# Stress-recovery ripple of bias-temperature instability: response to changed conditions

## Question

A p-channel transistor is stressed periodically at 1000 Hz with duty factor $d=1/2$ and examined after $t=$ 1 s. Its threshold shift is proportional to the density $N$ of broken interface bonds. Each broken bond releases one hydrogen atom, which diffuses with coefficient $D$ into a half-space $x>0$ that is initially free of hydrogen.

Predict how the relative ripple $r=\Delta N/\bar N$ responds to each of these changes, made one at a time:

- **A.** The frequency is raised to 4000 Hz.
- **B.** The observation time is extended to 16 s.
- **C.** $D$ is multiplied by 16.
- **D.** The duty factor is lowered to $1/4$, with the period kept.

Here $\Delta N$ is the peak-to-peak swing within a cycle and $\bar N$ the mean over that cycle. Give the sign and size by reasoning first, then calculate. Use the assumed model values $D=$ 10⁻¹³ cm²/s and $K=$ 5 × 10²⁸ cm⁻⁵, where $K$ is the equilibrium constant defined below.

## Solution

### Model and mean shift

Let $N_b$ be the initial density of intact bonds, with $N\ll N_b$, and let $k_f$ and $k_r$ be the rate constants of bond breaking and repassivation. The interface switches instantaneously between two conditions for the hydrogen concentration $H$:

- stress (equilibrium): $H(0,t)=K/N$, with $K=k_fN_b/k_r$;
- recovery (sink): $H(0,t)=0$.

Hydrogen is conserved, so $N=\int_0^\infty H\,dx$. A constant surface value $H_0$ held for a time $t$ gives the content $2H_0\sqrt{Dt/\pi}$. Superposition then gives

$$N(t)=\sqrt{\frac{D}{\pi}}\int_0^t\frac{H(0,s)}{\sqrt{t-s}}\,ds .$$

All results below are the leading order for $t\gg T$, where $T$ is the period. At this order the mean responds to the cycle average of the surface value, $dK/\bar N$. Inserting $\bar N\propto t^{1/4}$ makes both sides of the integral equation grow as $t^{1/4}$, and the coefficient follows as

$$\bar N^2=d\,K\,B\,\sqrt{\frac{Dt}{\pi}},\qquad B=\int_0^1\frac{z^{-1/4}}{\sqrt{1-z}}\,dz=\mathrm{B}\!\left(\tfrac34,\tfrac12\right).$$

The period has dropped out of the mean.

### Swing within a cycle

Every switching event changes the surface value by $\pm K/\bar N$ and contributes a flux proportional to $\pm(\text{age})^{-1/2}$. The contributions alternate in sign and shrink with age, so the latest event fixes the sign of the total. Hence $N$ rises throughout stress and falls throughout recovery, and its extremes lie at the ends of the two phases.

At the end of stress, the stress phases cover ages from $mT$ to $(m+d)T$, with $m=0,1,2,\dots$ At the end of recovery they cover ages from $(m+1-d)T$ to $(m+1)T$. Subtracting the two contents gives

$$\Delta N=\frac{2K}{\bar N}\sqrt{\frac{DT}{\pi}}\;S(d),$$

$$S(d)=\sum_{m=0}^{\infty}\left[\sqrt{m+d}+\sqrt{m+1-d}-\sqrt m-\sqrt{m+1}\right].$$

The terms fall as $m^{-3/2}$, so the sum converges over recent cycles, during which $\bar N$ is constant at leading order.

To evaluate the sum, insert $\sqrt a=\pi^{-1/2}\int_0^\infty(1-e^{-au^2})\,u^{-2}\,du$ and sum the geometric series:

$$S(d)=\frac{1}{\sqrt\pi}\int_0^\infty\frac{(1-e^{-du^2})(1-e^{-(1-d)u^2})}{u^2(1-e^{-u^2})}\,du .$$

Division of the swing by the mean yields

$$\boxed{\,r=\frac{2S(d)}{d\,B}\sqrt{\frac Tt}\,}$$

For $d=1/2$ the integral gives $S=$ 0.538, and with $B=$ 2.40 the law becomes $r=$ 0.897 $\sqrt{T/t}$. Since $r\to0$, the upper and lower envelopes both approach the same frequency-independent mean, in the sense that their ratios to $\bar N$ tend to 1.

In the reference state $r=$ 2.84 %.

### Predictions by reasoning

**A. Higher frequency: the ripple falls.** The swing is set by exchange during one period and scales as $\sqrt T$. The mean does not contain $T$. A fourfold frequency therefore halves both $r$ and $\Delta N$ and leaves $\bar N$ unchanged.

**B. Longer time: the relative ripple falls.** The mean grows as $t^{1/4}$, so a sixteenfold time doubles it. The surface concentration during stress, $K/\bar N$, is then halved, and so is the swing. Half the swing on twice the mean gives one quarter of $r$.

**C. Faster diffusion: the relative ripple stays.** Both diffusion lengths, $\sqrt{DT}$ and $\sqrt{Dt}$, grow by the same factor, and their ratio does not contain $D$. The mean scales as $D^{1/4}$ and doubles. The swing scales as $D^{1/2}/\bar N$ and doubles too.

**D. Lower duty factor: the relative ripple rises.** The numerator in the integral for $S$ equals $1+e^{-u^2}-e^{-du^2}-e^{-(1-d)u^2}$. It is strictly concave in $d$, symmetric about $d=1/2$ and zero at $d=0$. Therefore

$$\tfrac12S(\tfrac12)<S(\tfrac14)<S(\tfrac12).$$

Since $r\propto S(d)/d$, the relative ripple grows by a factor between 1 and 2. The mean falls by the factor $1/\sqrt2$. The swing changes by $\sqrt2\,S(1/4)/S(1/2)$, which these bounds place between $1/\sqrt2$ and $\sqrt2$. These bounds leave the sign of the change in the swing open; the calculation below settles it.

### Calculation

For case D the integral gives $S(1/4)=$ 0.459. The formulas for $\bar N$, $\Delta N$ and $r$ then give the following values for the model system:

| Case | $\bar N$ (cm⁻²) | $\Delta N$ (cm⁻²) | $r$ (%) | $r/r_{\text{ref}}$ |
|---|---:|---:|---:|---:|
| Reference | 1.03 × 10¹¹ | 2.93 × 10⁹ | 2.84 | 1 |
| A: frequency | 1.03 × 10¹¹ | 1.47 × 10⁹ | 1.42 | 0.500 |
| B: time | 2.07 × 10¹¹ | 1.47 × 10⁹ | 0.709 | 0.250 |
| C: diffusion | 2.07 × 10¹¹ | 5.87 × 10⁹ | 2.84 | 1 |
| D: duty factor | 7.31 × 10¹⁰ | 3.54 × 10⁹ | 4.84 | 1.71 |

The calculation confirms the predicted factors in A, B and C. In D the relative ripple rises by the factor 1.71, inside the predicted interval. The swing itself also rises, by the factor 1.21: the smaller mean raises the surface concentration during stress by more than the shorter stress phase lowers $S$.

The relative ripple falls steadily as the duty factor increases, as the plot of $r$, $\Delta N$ and $\bar N$ against $d$ shows. Each quantity is divided by its value at $d=1/2$, with the frequency held at 1000 Hz, the observation time at 1 s, and $D$ and $K$ at their reference values. The swing falls too, while the mean rises.

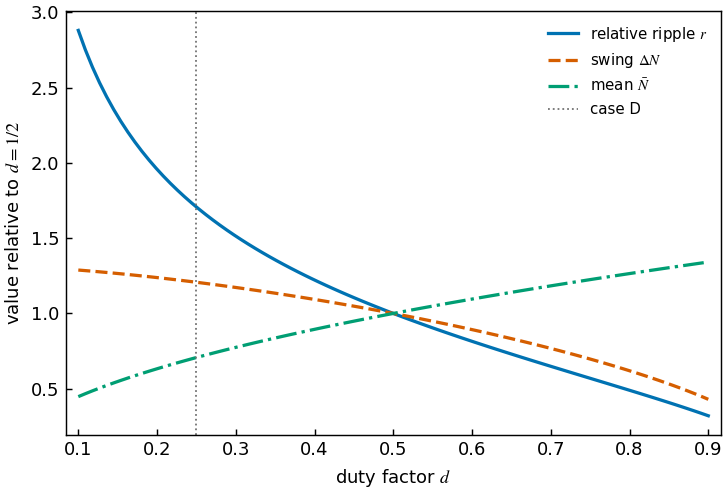

The densities depend on the assumed $K$ and $D$. The relative ripples do not, because both parameters cancel in $r$.

### Answer

The relative ripple is halved in A, quartered in B, unchanged in C and multiplied by 1.71 in D.